DYNAMIC DEPLETION OVERSHOOT IN ALUMINIUM-DOPED 4H-SiC

A cold p-type layer holds most of its holes on the acceptors. A fast reverse step removes the free holes first and the bound ones later, so the depletion region opens wide and then shrinks. This problem finds how wide, and for how long. At each line marked PREDICT, cover the text below it and write down your answer before you read on.

THE PROBLEM

An n⁺p junction has a uniform aluminium-doped p-type 4H-SiC layer that ends at a p⁺ contact layer. It has rested at zero bias until every acceptor is in its steady state. At t = 0 a reverse voltage V is applied in a step and then held.

Given conditions:
  temperature T = 200 K
  acceptor density N = 10¹⁶ cm⁻³
  reverse step V = 600 V
  thickness of the p layer L = 40 µm

Compiled value:
  band gap E_g = 3.26 eV (Deguchi 2016), taken to hold at the temperature above

Assumed parameters of the model:
  relative permittivity ε_r = 10
  acceptor level above the valence band edge E_a = 0.2 eV
  acceptor degeneracy factor g_A = 4
  effective density of valence band states N_v = 1.4 × 10¹⁹ cm⁻³
  hole capture coefficient c_p = 10⁻⁸ cm³/s

The numerical results belong to this model.

Find:
(a) the ionised fraction f₀ in the neutral layer and the hole emission rate e_p;
(b) the depletion width before the step, just after it, and at late times;
(c) the width as a function of time, and the moment when it has shrunk to 12 µm;
(d) the peak field, and the charge that arrives late;
(e) the range in which the width lies at the end of a voltage ramp that lasts 10 ns.

Premises:
1. There are no compensating donors, and electrons in the p layer are neglected.
2. Holes obey Boltzmann statistics.
3. The depletion edge is abrupt: no free holes inside, neutrality outside.
4. Free holes move without delay, and an emitted hole leaves the depletion region without being recaptured.
5. The emission rate does not depend on the field.
6. The whole band bending falls in the p layer, and the Fermi level on the n⁺ side lies at the conduction band edge.
7. There is no avalanche and no thermal generation of electron–hole pairs.

Conventions: x is the distance from the junction into the p layer, q > 0 is the elementary charge, ε = ε_r ε₀, and fields and charges are quoted as magnitudes. An ionised acceptor is one that has given up its hole and carries the charge −q.

STEP 1. HOW MANY ACCEPTORS ARE IONISED?

Let f be the ionised fraction and p the density of free holes. Emission acts on neutral acceptors, and capture needs a free hole and an ionised acceptor:

  df/dt = e_p (1 − f) − c_p p f.

PREDICT: in thermal equilibrium the two terms cancel. What does this say about e_p?

It gives e_p = c_p p f/(1 − f). The equilibrium occupation supplies the quotient. With the Fermi level E_F and the acceptor level both measured from the valence band edge,

  f = 1/[1 + g_A exp((E_a − E_F)/k_BT)],   p = N_v exp(−E_F/k_BT).

Eliminating E_F yields

  p f/(1 − f) = p₁,   with p₁ = (N_v/g_A) exp(−E_a/k_BT),

and therefore e_p = c_p p₁.

The neutral layer also requires p = f₀N. Hence

  f₀²/(1 − f₀) = p₁/N ≡ a,

whose positive root is

  f₀ = (a/2)[√(1 + 4/a) − 1].

Now the numbers:

  k_BT = 17.2 meV
  p₁ = 3.19 × 10¹³ cm⁻³
  a = 0.00319
  f₀ = 0.0549
  e_p = (10⁻⁸ cm³/s)(3.19 × 10¹³ cm⁻³) = 3.19 × 10⁵ s⁻¹
  1/e_p = 3.13 µs

This answers (a). The free hole density in the neutral layer is f₀N = 5.49 × 10¹⁴ cm⁻³.

STEP 2. WHAT IS THE STATE BEFORE THE STEP?

PREDICT: the junction has a depletion region even at zero bias. Is the ionised fraction there f₀, or something else?

It is 1. Inside that region p = 0, so the rate equation reduces to df/dt = e_p (1 − f), and its steady state is f = 1. The acceptors near the junction have been fully ionised since long before the step. The fraction f₀ belongs to the neutral layer beyond.

The built-in band bending V₀ follows from the difference between the Fermi levels on the two sides, each measured from its own valence band edge:

  qV₀ = E_g − k_BT ln[N_v/(f₀N)].

The logarithmic term is 0.175 eV, so

  V₀ = 3.09 V.

For a fully ionised region of width W₀, Poisson's equation gives V₀ = qN W₀²/(2ε). Thus

  W₀ = √[2εV₀/(qN)] = 0.584 µm.

STEP 3. WHAT HAPPENS TO THE NEWLY DEPLETED ACCEPTORS?

At t = 0 the free holes are pulled out of a further zone, which extends from W₀ to W. Its acceptors begin with the ionised fraction f₀. From then on p = 0 there, and capture stops.

PREDICT: solve the rate equation in this zone. What are the values at t = 0 and at late times?

The neutral fraction 1 − f decays exponentially, so the ionised fraction is

  g(t) = 1 − (1 − f₀) exp(−e_p t).

It starts at f₀ and tends to 1.

May one use the same g(t) at every depth between W₀ and W(t)? Suppose that the edge moves towards the junction after the step. Then each point that is still inside W(t) has been empty of free holes since t = 0, and all these points share one history. The next step shows that W does fall when g rises, which confirms the supposition. Points that the edge has passed on its way back are neutral again and add no space charge.

STEP 4. FROM CHARGE TO WIDTH

The charge density has magnitude qN for 0 < x < W₀, and qN g for W₀ < x < W. The field vanishes at W. Integrating Poisson's equation from there gives

  outer zone:  E(x) = (qN/ε) g (W − x)
  inner zone:  E(x) = (qN/ε)[(W₀ − x) + g (W − W₀)].

PREDICT: the area under this field is the total band bending V₀ + V. How does W₀ enter?

Integration over both zones gives

  V₀ + V = (qN/2ε)[W₀² + g (W² − W₀²)].

The first term on the right equals V₀ and cancels. What remains is

  V = (qN g/2ε)(W² − W₀²),

or

  W(t)² = W₀² + A/g(t),   with A = 2εV/(qN).

This is the central formula. The charge of the inner zone contributes V₀ to the total band bending, and the charge of the new zone contributes V. As g rises, W falls, as supposed in Step 3.

Check the units of A: (F/m)(V)/[(C)(m⁻³)] = m², because 1 F = 1 C/V. Here

  A = 66.3 µm².

STEP 5. THE FIRST WIDTH AND THE FINAL WIDTH

PREDICT: with f₀ = 0.0549, estimate the ratio of the first width to the final one before you calculate it.

Just after the step g = f₀, so the first width W₁ is

  W₁ = √(W₀² + A/f₀) = 34.7 µm.

At late times g = 1, and the static width W_s is

  W_s = √(W₀² + A) = 8.16 µm.

Since W₀² and A are proportional to V₀ and V with the same factor, the overshoot ratio is

  W₁/W_s = √[(V₀ + V/f₀)/(V₀ + V)] = 4.256.

If V₀/V tends to zero, the ratio tends to f₀^(−1/2), which is 4.266 here. For V₀ > 0 and f₀ < 1 the ratio lies below that limit, because V₀ < V₀/f₀. The part of the layer that was depleted beforehand has no bound holes left to release.

The first width is smaller than L = 40 µm, so the depletion region stays inside the p layer and the formula may be used from t = 0 onwards. This answers (b).

STEP 6. THE WAY BACK

PREDICT: will the width shrink at first on the time scale 1/e_p, or faster?

Differentiate the logarithm of W² − W₀² = A/g:

  d ln(W² − W₀²)/dt = −(dg/dt)/g = −e_p (1 − g)/g.

At t = 0 this corresponds to the time constant

  τ₁ = f₀/[e_p (1 − f₀)] = 182 ns,

whereas 1/e_p = 3130 ns. The early retreat is faster because the first emitted holes add to a small ionised charge. A given addition is then a large relative change.

The formula gives the following course:

  t = 0:  g = 0.0549,  W = 34.7 µm
  t = 0.1 µs:  g = 0.0846,  W = 28.0 µm
  t = 0.5 µs:  g = 0.194,  W = 18.5 µm
  t = 2 µs:  g = 0.501,  W = 11.5 µm
  t = 10 µs:  g = 0.961,  W = 8.33 µm
  late times:  g = 1,  W = 8.16 µm

To find when the edge reaches a chosen depth W*, first find the ionised fraction needed there:

  g* = A/(W*² − W₀²).

Then invert g(t):

  t* = (1/e_p) ln[(1 − f₀)/(1 − g*)].

This applies for W_s < W* < W₁. The depth W* = 12 µm lies in that range, and

  g* = 0.462,   t* = 1.76 µs.

This answers (c).

Time t after the step runs along the logarithmic axis, and the curve shows the depletion width W(t) at T = 200 K, N = 10¹⁶ cm⁻³ and V = 600 V. The width falls steeply at first, crosses the chosen depth W* = 12 µm at t* = 1.76 µs, and then levels off towards the static width W_s.

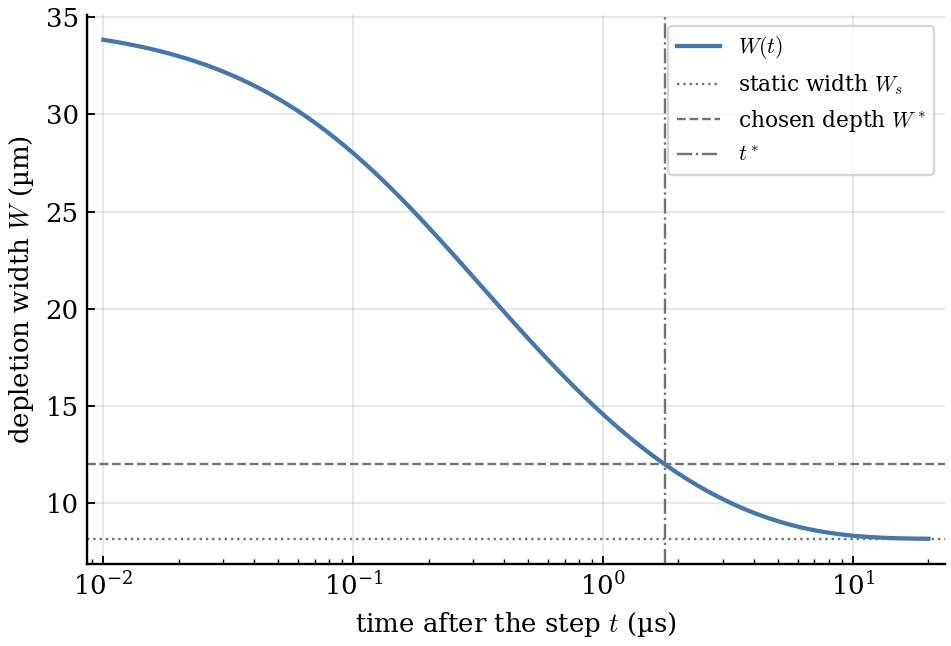

STEP 7. PEAK FIELD AND LATE CHARGE

PREDICT: the depletion region is widest just after the step. Is the field at the junction highest then too?

Set x = 0 in the field of the inner zone:

  E_m = (qN/ε)[W₀ + g (W − W₀)].

The central formula gives g (W − W₀) = A/(W + W₀), and hence

  E_m = (qN/ε)[W₀ + A/(W + W₀)].

As W falls, E_m rises. The peak field is therefore lowest at the moment of greatest width:

  just after the step:  E_m = 4.45 × 10⁵ V/cm
  at late times:  E_m = 1.48 × 10⁶ V/cm

The same band bending is spread over a longer distance at first, and then over a shorter one.

By Gauss's law the ionised acceptor charge per area is Q = εE_m. Its values are

  just after the step:  Q₁ = 3.94 × 10⁻⁷ C/cm²
  at late times:  Q_s = 1.31 × 10⁻⁶ C/cm²

The difference leaves through the p contact as holes while the voltage is already at its full value:

  ΔQ = Q_s − Q₁ = 9.14 × 10⁻⁷ C/cm².

PREDICT: how much work does the voltage source do in moving this late charge?

The source voltage is constant during the retreat, so the work per area is

  V ΔQ = (600 V)(9.14 × 10⁻⁷ C/cm²) = 5.48 × 10⁻⁴ J/cm².

This is the energy drawn from the source after the step. Part of it changes the energy stored in the junction, so it is not to be read as heat alone. This answers (d).

STEP 8. HOW FAST IS A FAST STEP?

Now let the voltage rise from zero to V during a time t_r = 10 ns. Some acceptors release their holes before the ramp has ended.

PREDICT: can you bound the width at the end of the ramp without knowing the shape of the ramp?

Two bounds on the ionised fraction suffice. The capture term in the rate equation is never positive, so df/dt ≤ e_p (1 − f). A point that starts at f₀ can therefore not exceed g(t_r) at the end of the ramp. Nor can it drop below f₀: in an empty zone f rises, and in a neutral zone f₀ is the value at which emission and capture balance.

At the end of the ramp the band bending is V₀ + V, whatever the earlier course. More charge at each depth means that a smaller width supports this band bending. The width thus lies between the values of the central formula for g = g(t_r) and g = f₀:

  33.8 µm ≤ W ≤ 34.7 µm.

This answers (e). The relevant comparison is that of t_r with τ₁ rather than with 1/e_p, since τ₁ governs the first retreat of the edge.

STEP 9. TRANSFER THE RESULT

Suppose that the p layer is 12 µm thick instead of 40 µm, with all else unchanged. Let the p⁺ contact layer be so heavily doped that depletion in it has no appreciable width, which is a further premise.

PREDICT: does the depletion region reach the contact layer? If so, when does it let go?

The static width, 8.16 µm, fits into the thinner layer. The first width, 34.7 µm, does not. After an ideal step the whole p layer is therefore depleted, and the field at the contact layer is not zero. The value W₁ no longer describes the junction, because the acceptors that it counts on beyond the contact are absent.

The emission law still holds at each depth between W₀ and the contact, since all these points have been empty since t = 0. The edge detaches from the contact layer when the acceptors in the p layer can carry the full band bending by themselves. That condition reads

  V = (qN g/2ε)(W*² − W₀²)   with W* = 12 µm,

which is the condition already solved in Step 6. The layer remains fully depleted for

  t* = 1.76 µs

and then follows the central formula. A thickness chosen from the static width alone would have missed this interval.

SUMMARY OF THE RESULT

  W(t) = √{W₀² + 2εV/[qN g(t)]}
  g(t) = 1 − (1 − f₀) exp(−e_p t)
  W₁/W_s = √[(V₀ + V/f₀)/(V₀ + V)], which tends to f₀^(−1/2) as V₀/V tends to zero

These relations hold under premises 1 to 7 for an ideal step from a steady state at zero bias, while the depletion edge lies inside the p layer.